LECTURER: Here is the problem. An anisotropic conductive film joins a bump to a pad through 8 equal metal-coated polymer spheres. The data are:

  core diameter of each sphere: D = 4 µm
  thickness of the metal shell: t = 100 nm
  radius of each contact circle, measured on the outer surface: a = 0.6 µm
  assumed resistivity of the model shell metal: ρ = 0.04 Ω µm
  current through the whole joint: I = 40 mA

Bump and pad touch each sphere on two opposite caps.
(a) Derive the resistance R₁ of one shell between its two caps, and evaluate it.
(b) Find the resistance Rₙ of the joint and the voltage U across it.
(c) Find the part of the shell in which half of that voltage drops.
(d) Find the contact radius that brings the joint to 25 mΩ with the same spheres.

The premises are these. The current is steady, and the metal obeys Ohm's law with a uniform, isotropic resistivity. Core and film are insulators. The spheres do not touch one another. Bump and pad are each at one potential, with no interface resistance. Between the two contact circles the shell keeps its spherical form and its uniform thickness.

STUDENT: "Touch on a cap" is vague for a shell with a thickness. Where exactly does the electrode end?

LECTURER: Draw the axis through the centres of the two caps and measure the polar angle θ from it, with θ = 0 at the bump. Let b = D/2 + t be the outer radius. The contact circle lies on the outer surface, so its angle θ₀ satisfies

  sin θ₀ = a/b, with 0 < θ₀ < π/2.

The electrode is all the metal inside the cone θ < θ₀, through the full thickness, held at the potential of the bump. The metal with θ > π − θ₀ is held at the potential of the pad. The resistance that we want belongs to the metal between the two cones.

STUDENT: Then I don't need an integral. I unroll that metal into a flat band. Its length is r(π − 2θ₀), its width is the equator 2πr, and its thickness is t. The radius r cancels, and R = ρ(π − 2θ₀)/(2πt).

LECTURER: Your band has the width of the equator everywhere. At the angle θ the circle around the axis has the circumference 2πr sin θ, which is smaller than 2πr unless θ = π/2. The same current has to pass through each of these circles, so your band gives too low a resistance. Keep the number for a comparison:

  R(band) = (0.04 Ω µm)(π − 2 × 0.290) / (2π × 0.100 µm) = 0.163 Ω.

STUDENT: Fine, let the width vary. But you now need the potential at each point of the shell, and that depends on r as well as on θ.

LECTURER: Try a potential V(θ) without r and see whether it meets every condition. The field along θ is −(1/r) dV/dθ, so Ohm's law gives the current density

  J = −(1/(ρ r)) dV/dθ.

It has no radial component. Hence no current crosses the inner or the outer surface of the shell, which is what the insulating core and film demand.

Now take the current I₁ through the cone at angle θ. A ring on this cone has the circumference 2πr sin θ and the width dr. Write c = D/2 for the inner radius, so that b − c = t. Then

  I₁ = ∫ J · 2πr sin θ dr, from r = c to r = b,
     = −(2π sin θ/ρ)(dV/dθ) ∫ dr
     = −(2πt sin θ/ρ) dV/dθ.

The factor 1/r in the field has cancelled the factor r in the circumference.

STUDENT: You have assumed the form of V. What if the true potential is a different one?

LECTURER: Require that I₁ be the same at every θ. Then sin θ dV/dθ is a constant, and the divergence of the current density,

  (1/(r sin θ)) d(J sin θ)/dθ at fixed r,

is zero. So V(θ) conserves charge inside the metal, has no normal current at the insulating surfaces and is constant on each of the two electrode cones. The uniqueness theorem for Laplace's equation says that the potential with these properties and the given electrode potentials is the one solution. Notice that t did not have to be small compared with b.

STUDENT: So I solve for dV and integrate from one cone to the other.

LECTURER: Yes. From the expression for I₁,

  −dV = (ρ I₁/(2πt)) dθ/sin θ.

The antiderivative of 1/sin θ is ln tan(θ/2), because

  d/dθ ln tan(θ/2) = 1/(2 sin(θ/2) cos(θ/2)) = 1/sin θ.

The limits are θ₀ and π − θ₀. At the upper limit tan(π/2 − θ₀/2) = cot(θ₀/2). At the lower limit ln tan(θ₀/2) = −ln cot(θ₀/2). The integral is therefore 2 ln cot(θ₀/2), and the voltage from bump to pad is

  U = (ρ I₁/(2πt)) · 2 ln cot(θ₀/2).

Divide by I₁:

  R₁ = (ρ/(πt)) ln cot(θ₀/2), with sin θ₀ = a/b.

STUDENT: I distrust the factor 2. Show me that you haven't counted a hemisphere twice.

LECTURER: Compute the heat, which uses the current density and no potential difference. With J = I₁/(2πt r sin θ), the power per volume is ρJ², and the volume element after a turn around the axis is 2πr² sin θ dr dθ. The product is

  ρ I₁² dr dθ/(2πt² sin θ).

The integral over r gives a factor t, and the integral over θ gives 2 ln cot(θ₀/2). The total power is I₁²(ρ/(πt)) ln cot(θ₀/2), which equals I₁²R₁. Each hemisphere contributes half of it.

STUDENT: And my flat band? It should be right when the contacts come close to the equator, since the width hardly changes there.

LECTURER: The formula agrees. At θ₀ = π/2 the function ln cot(θ₀/2) is zero and its slope is −1. To first order it equals π/2 − θ₀, so R₁ tends to ρ(π/2 − θ₀)/(πt), which is your ρ(π − 2θ₀)/(2πt).

STUDENT: There is still something odd. The sphere radius appears only in the ratio a/b. You're telling me that a sphere twice as large has the same resistance?

LECTURER: With twice the outer radius b, twice the contact radius a, and the same t and ρ, yes. The angle θ₀ stays the same. At each depth in the shell, the path and the circles that the current crosses grow by the same factor. The two changes cancel. If you double b and keep a, the angle θ₀ shrinks and the resistance rises.

STUDENT: Let me put numbers in, then. The radius is half of the core diameter, so b is D/2.

LECTURER: That is c, the inner radius. The contact circle was measured on the outer surface, so

  b = (4 µm)/2 + 0.100 µm = 2.10 µm.

The angle follows from

  sin θ₀ = (0.6 µm)/(2.10 µm) = 0.286,
  θ₀ = 0.290 rad = 16.6°.

The logarithm is ln cot(θ₀/2) = 1.925, and the prefactor is

  ρ/(πt) = (0.04 Ω µm)/(π × 0.100 µm) = 0.127 Ω.

The product answers part (a):

  R₁ = 0.127 Ω × 1.925 = 0.245 Ω.

With D/2 in place of b you would have found 0.239 Ω, which is too low. Your flat band gave 0.163 Ω, so the narrowing towards the caps raises the resistance by a factor of 1.50.

STUDENT: Can I avoid the half angle? I'd rather type a and b into a calculator.

LECTURER: Use cot(θ₀/2) = (1 + cos θ₀)/sin θ₀. With sin θ₀ = a/b and cos θ₀ = √(1 − a²/b²) this becomes

  cot(θ₀/2) = b/a + √(b²/a² − 1).

The logarithm of the right-hand side is the inverse hyperbolic cosine of b/a. So the same result reads

  R₁ = (ρ/(πt)) arcosh(b/a).

For our sphere b/a = 3.50, and arcosh(3.50) = 1.925, the logarithm that we had.

STUDENT: Part (b). The current goes through 8 spheres, so I add their resistances.

LECTURER: Do the spheres carry the same current one after another?

STUDENT: No. Each one connects the bump directly to the pad, so they share the same voltage. They are in parallel.

LECTURER: Then their conductances add, and equal spheres give Rₙ = R₁/n with n = 8:

  Rₙ = (0.245 Ω)/8 = 30.6 mΩ.

The voltage across the joint is

  U = I Rₙ = 40 mA × 0.0306 Ω = 1.23 mV.

Check it on a single sphere. It carries I₁ = I/n = 5 mA, and I₁R₁ = 1.23 mV, the same voltage.

STUDENT: For part (c) I'd say that half of the voltage drops across half of the metal. The shell is uniform, after all.

LECTURER: The metal is uniform, but the current density isn't. At fixed r it goes as 1/sin θ, so it is largest at the edges of the contacts. Integrate from the upper cone to an angle θ instead of going all the way:

  V(θ₀) − V(θ) = (ρ I₁/(2πt)) [ln cot(θ₀/2) − ln cot(θ/2)].

Look for the angle θₕ at which this equals U/4. Since U = (ρ I₁/(πt)) ln cot(θ₀/2), the condition is

  ln cot(θₕ/2) = ½ ln cot(θ₀/2), or tan(θₕ/2) = √(tan(θ₀/2)).

STUDENT: Why a quarter? The question asks for half.

LECTURER: The belt next to the other cap is the mirror image and takes another quarter. Together the two belts take half. The number is

  θₕ = 41.8°.

So half of the voltage drops between 16.6° and 41.8° from the axis, counted from each pole.

STUDENT: And how much metal is that?

LECTURER: The volume of a spherical shell between two cones is proportional to the difference of the cosines of their angles. In the upper half the metal between the cone and the equator is proportional to cos θ₀, and the belt is proportional to cos θ₀ − cos θₕ. The share is

  (cos θ₀ − cos θₕ)/cos θ₀ = 0.222.

By symmetry it is the same for the whole shell. Less than a quarter of the metal between the cones takes half of the voltage.

STUDENT: That makes part (d) easy. The edge of the contact rules, so the resistance goes as 1/a. To go from 30.6 mΩ to 25 mΩ, I enlarge a by the ratio of the two and get 0.735 µm.

LECTURER: Test your proposal in the formula. With a = 0.735 µm the joint has

  Rₙ = (ρ/(nπt)) arcosh(b/a) = 27.2 mΩ,

which is above the goal. The resistance of the shell is not proportional to 1/a. Solve for the radius instead. Each sphere must have

  R₁′ = n × 25 mΩ = 0.200 Ω.

From R₁′ = (ρ/(πt)) arcosh(b/a′) it follows that

  a′ = b/cosh(πt R₁′/ρ).

The argument carries the units µm · Ω/(Ω µm), so it is a pure number:

  πt R₁′/ρ = π × 0.100 µm × 0.200 Ω/(0.04 Ω µm) = 1.57.

Therefore

  a′ = (2.10 µm)/cosh(1.57) = 0.837 µm.

The contact radius must grow by a factor of 1.39, while the resistance falls by a factor of 1.23.

How far must the contacts grow, and why does your 1/a rule stop short? The plot shows Rₙ against the contact radius for 8 spheres with D = 4 µm, t = 100 nm and ρ = 0.04 Ω µm, together with the 1/a rule drawn through our joint at a = 0.6 µm. To the right of that radius the formula lies above the rule, so it comes down to the goal of 25 mΩ only at a′ = 0.837 µm, while the rule already gets there at 0.735 µm.

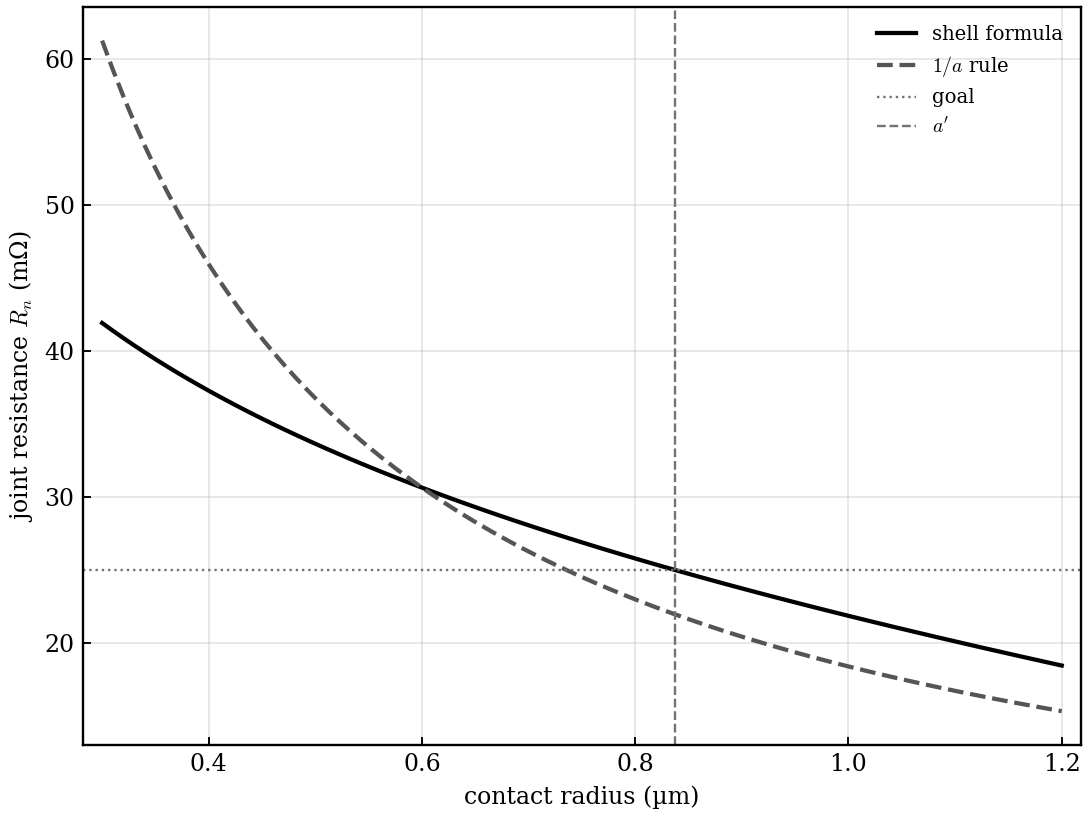

STUDENT: All of this needs two equal contacts. Suppose that the pad side of one sphere has a contact radius of only 0.3 µm, and the bump side keeps 0.6 µm. Do I put the mean radius into the formula?

LECTURER: Go back to the integral, which tells you what to average. The lower limit is still θ₀. The upper limit is now π − θ₂, where sin θ₂ = a₂/b and a₂ is the smaller radius. The result is

  R = (ρ/(2πt)) [ln cot(θ₀/2) + ln cot(θ₂/2)].

You average the logarithms, which means that you average the resistances of the two symmetric cases. For this sphere

  R = ½ × 0.127 Ω × (1.925 + 2.634) = 0.290 Ω.

The mean radius would have given 0.283 Ω, which is too low.

STUDENT: One last objection. You hold the metal under each contact at one potential through its whole thickness. Suppose that the bump and the pad fix the potential on the outer face of each cap and nowhere else. Then current has to spread through the metal under the contact. Is R₁ still right?

LECTURER: It becomes a lower bound. Start from your case, with electrodes on the two outer faces. Now lower the resistivity of the metal inside the two cones to zero. This turns your case into the one that we solved. Rayleigh's monotonicity law states that lowering the resistivity in any part of an ohmic conductor cannot raise the resistance between its fixed electrodes. So your resistance is at least

  (ρ/(πt)) ln cot(θ₀/2) = 0.245 Ω.

STUDENT: And then the answer to part (d) changes as well?

LECTURER: With electrodes on the outer faces alone, a contact radius smaller than a′ = 0.837 µm cannot reach the goal, because the lower bound itself would already exceed 25 mΩ for the joint. The radius a′ is then a necessary minimum. Under the premises of the problem, with each cap at one potential through its thickness, it is the radius that meets the goal.